# Appendix: Spinodal faceting of an orientation with negative stiffness

## Conventions and statement of the result

A crystal surface lies along the plane $z=0$, and its height is $z=h(x,t)$. The $x$ axis lies in the nominal surface and is perpendicular to the steps. The steps are straight, so nothing varies along them, and energies are counted per unit length of step. The slope is $p=h_x=\tan\theta$, with $\theta$ measured from the nominal orientation; subscripts $x$ and $t$ denote derivatives.

The surface free energy per unit true area is $\gamma(\theta)$. Per unit projected area it is

$$f(p)=\gamma(\arctan p)\,(1+p^2)^{1/2}.$$

The stiffness of the nominal orientation is $S=\gamma(0)+\gamma''(0)$, and this appendix treats $S<0$, with $s=-S=|S|$. A curvature energy $(\beta/2)\kappa^2$ per unit true area, with constant $\beta>0$, is added. Since $\kappa^2=h_{xx}^2/(1+p^2)^3$, the total free energy is

$$F=\int\left[f(h_x)+\tfrac12 B(h_x)\,h_{xx}^2\right]dx,\qquad B(p)=\beta(1+p^2)^{-5/2}.$$

Let $g=\delta F/\delta h$. With atomic volume $\Omega$, the chemical potential relative to the flat surface is $\mu=\Omega g$. Two kinetics are considered separately.

* **Surface diffusion.** Adatoms of areal density $n$ and diffusivity $D$ carry the volume flux $J=-M g_x$, with $M=nD\Omega^2/(k_BT)$, and conservation gives $h_t=-J_x$.
* **Attachment kinetics.** The surface exchanges atoms with a reservoir in equilibrium with the flat surface. For $|\mu|\ll k_BT$ and an exchange flux $r$ per unit area, $h_t=-Lg$, with $L=r\Omega^2/(k_BT)$.

A small ripple of wavenumber $k$ then grows at the rate

$$\sigma_D=Mk^4(s-\beta k^2)\qquad\text{or}\qquad \sigma_A=Lk^2(s-\beta k^2),$$

for diffusion and attachment respectively. The fastest wavenumbers are

$$k_D=\left(\frac{2s}{3\beta}\right)^{1/2},\qquad k_A=\left(\frac{s}{2\beta}\right)^{1/2}.$$

The facets of the fully coarsened surface have the slopes $p_1<0<p_2$ at which one straight line touches $f(p)$ from below:

$$f'(p_1)=f'(p_2)=\frac{f(p_2)-f(p_1)}{p_2-p_1}.$$

## First derivation: chemical potential and normal modes

### Stiffness in the projected energy

Because $dp/d\theta=1/\cos^2\theta$, differentiation of $f=\gamma/\cos\theta$ gives

$$f'(p)=\gamma'\cos\theta+\gamma\sin\theta,\qquad f''(p)=(\gamma+\gamma'')\cos^3\theta.$$

At the nominal orientation $f''(0)=S=-s$. At any other orientation $f''$ has the sign of the local stiffness.

### Driving force

Replace $h$ by $h+\epsilon\eta$, where $\eta$ and $\eta_x$ vanish at the ends. The term of first order in $\epsilon$ is

$$\int\left[f'(p)\,\eta_x+\tfrac12B'(p)\,p_x^2\,\eta_x+B(p)\,p_x\,\eta_{xx}\right]dx.$$

Integration by parts moves the derivatives off $\eta$ and leaves

$$g=-\frac{d}{dx}\left[f'(p)-B(p)\,p_{xx}-\tfrac12B'(p)\,p_x^2\right].$$

To first order in $h$, $f'(p)=f'(0)-s\,h_x$ and $B(p)=\beta$, while the last term in the bracket is of higher order. Hence

$$g=s\,h_{xx}+\beta\,h_{xxxx}.$$

### Growth rates

The two evolution equations become

$$h_t=M\left(s\,h_{xxxx}+\beta\,h_{xxxxxx}\right),\qquad h_t=-L\left(s\,h_{xx}+\beta\,h_{xxxx}\right).$$

Their coefficients are constant, so each Fourier component evolves independently. For $h\propto e^{ikx+\sigma t}$ the driving force is $g=-k^2(s-\beta k^2)h$. Diffusion multiplies this by $-Mk^2$ and attachment by $-L$, which gives $\sigma_D$ and $\sigma_A$ as stated. In both cases the unstable band is

$$0<k<k_c,\qquad k_c=(s/\beta)^{1/2}.$$

The derivatives with respect to $k$ are

$$\frac{d\sigma_D}{dk}=2Mk^3(2s-3\beta k^2),\qquad \frac{d\sigma_A}{dk}=2Lk(s-2\beta k^2).$$

Each changes from positive to negative at one positive $k$, namely $k_D$ or $k_A$. Substitution gives the largest rates

$$\sigma_D^{\max}=\frac{4Ms^3}{27\beta^2},\qquad \sigma_A^{\max}=\frac{Ls^2}{4\beta}.$$

### Facet slopes from a stationary corner

Consider a stationary periodic surface with zero mean slope. Under attachment kinetics $g=0$. Under diffusion the flux of a stationary profile is uniform, so $g_x$ is constant; periodicity of $g$ makes that constant zero, and $g$ is uniform. The bracket in the expression for $g$ is itself periodic, so the mean of $g$ vanishes and again $g=0$. Therefore, with a constant $\tau$,

$$f'(p)-\tau=B(p)\,p_{xx}+\tfrac12B'(p)\,p_x^2.$$

Multiplication by $p_x$ turns both sides into total derivatives. One integration, with constant $c$, gives

$$\tfrac12B(p)\,p_x^2=f(p)-c-\tau p.$$

Now let the facets become long, so that $p_x$ and $p_{xx}$ tend to zero on each facet. The last two equations then require

$$f'(p_i)=\tau,\qquad f(p_i)=c+\tau p_i,\qquad i=1,2.$$

The line $c+\tau p$ touches $f$ at both facet slopes, which is the common-tangent condition. Between the contacts the left side of the integrated equation is positive, so the line lies below $f$ there.

The same equation gives the energy of a corner in excess of the tangent line. The two parts of the excess are equal, and changing the variable from $x$ to $p$ yields

$$\varepsilon_c=\int_{p_1}^{p_2}\left\{2B(p)\left[f(p)-c-\tau p\right]\right\}^{1/2}dp.$$

## Second derivation: energy, dissipation and a lower bound

This route obtains neither the driving force nor a differential equation for the profile. It compares energies and uses Onsager's principle of least dissipation, which applies to linear, isothermal kinetics. The principle states that the actual rates minimise $\Phi+dE/dt$, where $E$ is the free energy and $\Phi$ is half the dissipated power.

### Stiffness from a zigzag

Replace the flat surface by equal projected lengths inclined at $+\theta$ and $-\theta$. The surface energy per projected length becomes

$$\frac{\gamma(\theta)+\gamma(-\theta)}{2\cos\theta}=\gamma(0)+\tfrac12\left[\gamma(0)+\gamma''(0)\right]\theta^2+O(\theta^4).$$

The odd part of $\gamma$ cancels. To second order $\theta^2=p^2$, so the quadratic term of $f(p)$ is $\tfrac12Sp^2=-\tfrac12sp^2$. A linear term of $f$ contributes nothing when the mean slope is zero.

### Energy of a general small ripple

Write a periodic disturbance as

$$h=\sum_k\left(a_k\cos kx+b_k\sin kx\right),\qquad k>0.$$

Products of different components average to zero, while the mean square of each sine or cosine is 1/2. The mean excess energy per projected length, to second order, is therefore

$$E=\sum_k\left[-\frac{s k^2}{4}+\frac{\beta k^4}{4}\right](a_k^2+b_k^2)=-\frac14\sum_k k^2(s-\beta k^2)(a_k^2+b_k^2).$$

A ripple lowers the energy when $k<k_c$.

### Dissipation and rates

For surface diffusion, conservation fixes the flux up to a uniform part $J_0$:

$$J=J_0+\sum_k\frac{-\dot a_k\sin kx+\dot b_k\cos kx}{k}.$$

The driving force for the volume flux is $J/M$, so the power dissipated per area is $J^2/M$. Half its mean value is

$$\Phi_D=\frac{J_0^2}{2M}+\sum_k\frac{\dot a_k^2+\dot b_k^2}{4Mk^2}.$$

The minimum has $J_0=0$, because $J_0$ does not enter $dE/dt$. Differentiation of $\Phi_D+dE/dt$ with respect to $\dot a_k$ gives

$$\frac{\dot a_k}{2Mk^2}-\frac{k^2(s-\beta k^2)}{2}\,a_k=0.$$

Thus $\dot a_k=\sigma_Da_k$, and the same holds for $b_k$.

For attachment, the dissipated power per area is $h_t^2/L$. A uniform velocity costs dissipation without changing $E$, since the reservoir is in equilibrium with the flat surface, and so it vanishes. The remaining half-power is

$$\Phi_A=\sum_k\frac{\dot a_k^2+\dot b_k^2}{4L}.$$

Minimisation gives

$$\frac{\dot a_k}{2L}-\frac{k^2(s-\beta k^2)}{2}\,a_k=0,$$

which is $\dot a_k=\sigma_Aa_k$.

### Fastest modes without differentiation

Let $w=\beta k^2$ with $0<w<s$. The inequality between the geometric and arithmetic means gives

$$\sigma_D=\frac{4M}{\beta^2}\cdot\frac w2\cdot\frac w2\cdot(s-w)\le\frac{4M}{\beta^2}\left(\frac s3\right)^3,$$

$$\sigma_A=\frac L\beta\,w(s-w)\le\frac L\beta\left(\frac s2\right)^2.$$

Equality requires equal factors. That means $w=2s/3$ for diffusion and $w=s/2$ for attachment, which reproduces $k_D$, $k_A$ and both maximal rates.

### Facet slopes from the lowest energy

Suppose that a line $c+\tau p$ touches $f$ at $p_1<0<p_2$ and that $f(p)-c-\tau p$ has a positive lower bound outside any neighbourhoods of these two slopes. For a surface of period $\Lambda$ with zero mean slope, the curvature energy is nonnegative, and hence

$$\frac F\Lambda\ge\frac1\Lambda\int_0^\Lambda(c+\tau h_x)\,dx=c.$$

The bound can be approached. Take a hill-and-valley profile with slopes $p_1$ and $p_2$, and let the slope change linearly with $x$ across each corner over a fixed width. Each of the two corners per period has a finite excess energy $C$, so that $F/\Lambda=c+2C/\Lambda$. This tends to $c$ as $\Lambda$ grows.

A surface whose energy per length tends to $c$ must have a vanishing fraction of its length outside the neighbourhoods of $p_1$ and $p_2$, because each such part costs at least a fixed positive excess. The facets of the lowest-energy state are therefore the two contact slopes. Zero mean slope fixes their shares of projected length:

$$\phi_2=\frac{-p_1}{p_2-p_1},\qquad \phi_1=1-\phi_2.$$

## What each route assumes

Both routes assume straight steps, an isothermal surface, a smooth $f(p)$ near the nominal orientation, constant $\beta>0$, and linear kinetics with $M$ or $L$ evaluated at that orientation. The growth rates hold to first order in the ripple amplitude. Neither route includes elastic interactions or a deposition flux.

| Step | First derivation | Second derivation |
|---|---|---|
| Growth rate | Local flux or attachment law driven by $\delta F/\delta h$ | Onsager's principle with quadratic dissipation |
| Ripple | Solution of a linear differential equation | Periodic Fourier sum with additive energies |
| Facets | Stationary profile with long facets | Lowest energy at fixed mean slope, with a supporting line |

The first derivation shows which slopes can meet at a stationary corner between long facets. The second shows that the same slopes give the lowest energy per length. Neither calculates the time needed to reach that state.

## Application to a model vicinal Si(111) surface

Consider a model of a vicinal surface miscut from Si(111), below the transition to the 7×7 reconstruction. The model assumes that one favoured orientation is the reconstructed terrace and the other is a step bunch. In the frame of the nominal surface their slopes are $-m$ and $q$, and the assumed energy is

$$f(p)=c+\tau p+W(p+m)^2(p-q)^2.$$

With $W>0$, the last term is nonnegative and vanishes with zero derivative at $p=-m$ and $p=q$. These are therefore the common-tangent slopes. Two derivatives at $p=0$ give

$$s=2W(4mq-m^2-q^2).$$

The assumed parameters are $m=$ 0.07, $q=$ 0.1, $W=$ 125 eV/nm² and $\beta=$ 50 eV. They give $s=$ 3.27 eV/nm², so the nominal stiffness is negative. The terrace is inclined by 4.00° to one side of the nominal surface and the bunch by 5.71° to the other. The bunches occupy the fraction 0.412 of the projected length.

For the kinetics, the assumed values are $T=$ 1000 K, taken to lie below the transition, $\Omega=$ 0.02 nm³, $D=$ 10⁻⁸ cm²/s, $n=$ 10¹³ cm⁻² and $r=$ 10¹⁷ cm⁻² s⁻¹. They give $M=$ 464 nm⁶/(eV s) and $L=$ 4.64 nm⁴/(eV s).

| Kinetics | Fastest wavelength $2\pi/k$ (nm) | Largest growth rate (1/s) |
|---|---:|---:|
| Surface diffusion | 30.1 | 0.966 |
| Attachment | 34.7 | 0.249 |

The shortest unstable wavelength is the limit $2\pi/k_c=$ 24.6 nm for both kinetics. The ratio of the two fastest wavelengths is $k_D/k_A=2/\sqrt3$, independent of the parameters.

Complete separation into large facets lowers the energy per projected area by $Wm^2q^2=$ 6.12 meV/nm². The corner energy from the stationary profile is $\varepsilon_c=$ 0.0914 eV/nm.

The limits of negative stiffness follow from $f''(p)=0$:

$$p_\pm=\frac{q-m}{2}\pm\frac{q+m}{2\sqrt3}.$$

Their values are −0.0341 and 0.0641, and the nominal slope $p=0$ lies between them. An orientation between a contact slope and the nearer limit has positive stiffness, so small ripples on it decay, although its energy still lies above the common tangent. The slopes selected by the final state are thus distinct from the limits of the linear instability.

The energy above the common tangent, $f(p)-c-\tau p$, is plotted against the slope $p$ for $m=$ 0.07, $q=$ 0.1 and $W=$ 125 eV/nm². It falls to zero at the two facet slopes $-m$ and $q$, which lie outside the marked limits $p_\pm$. Between these limits the curve is concave, and the nominal slope lies in this part.

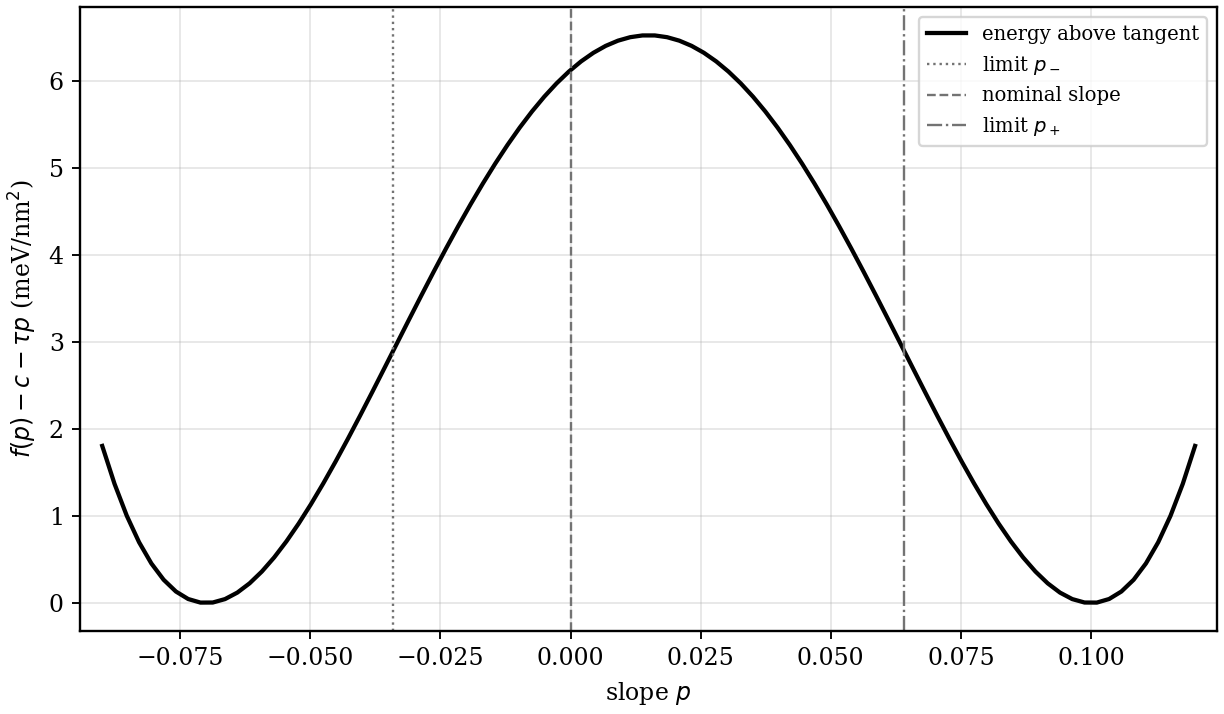

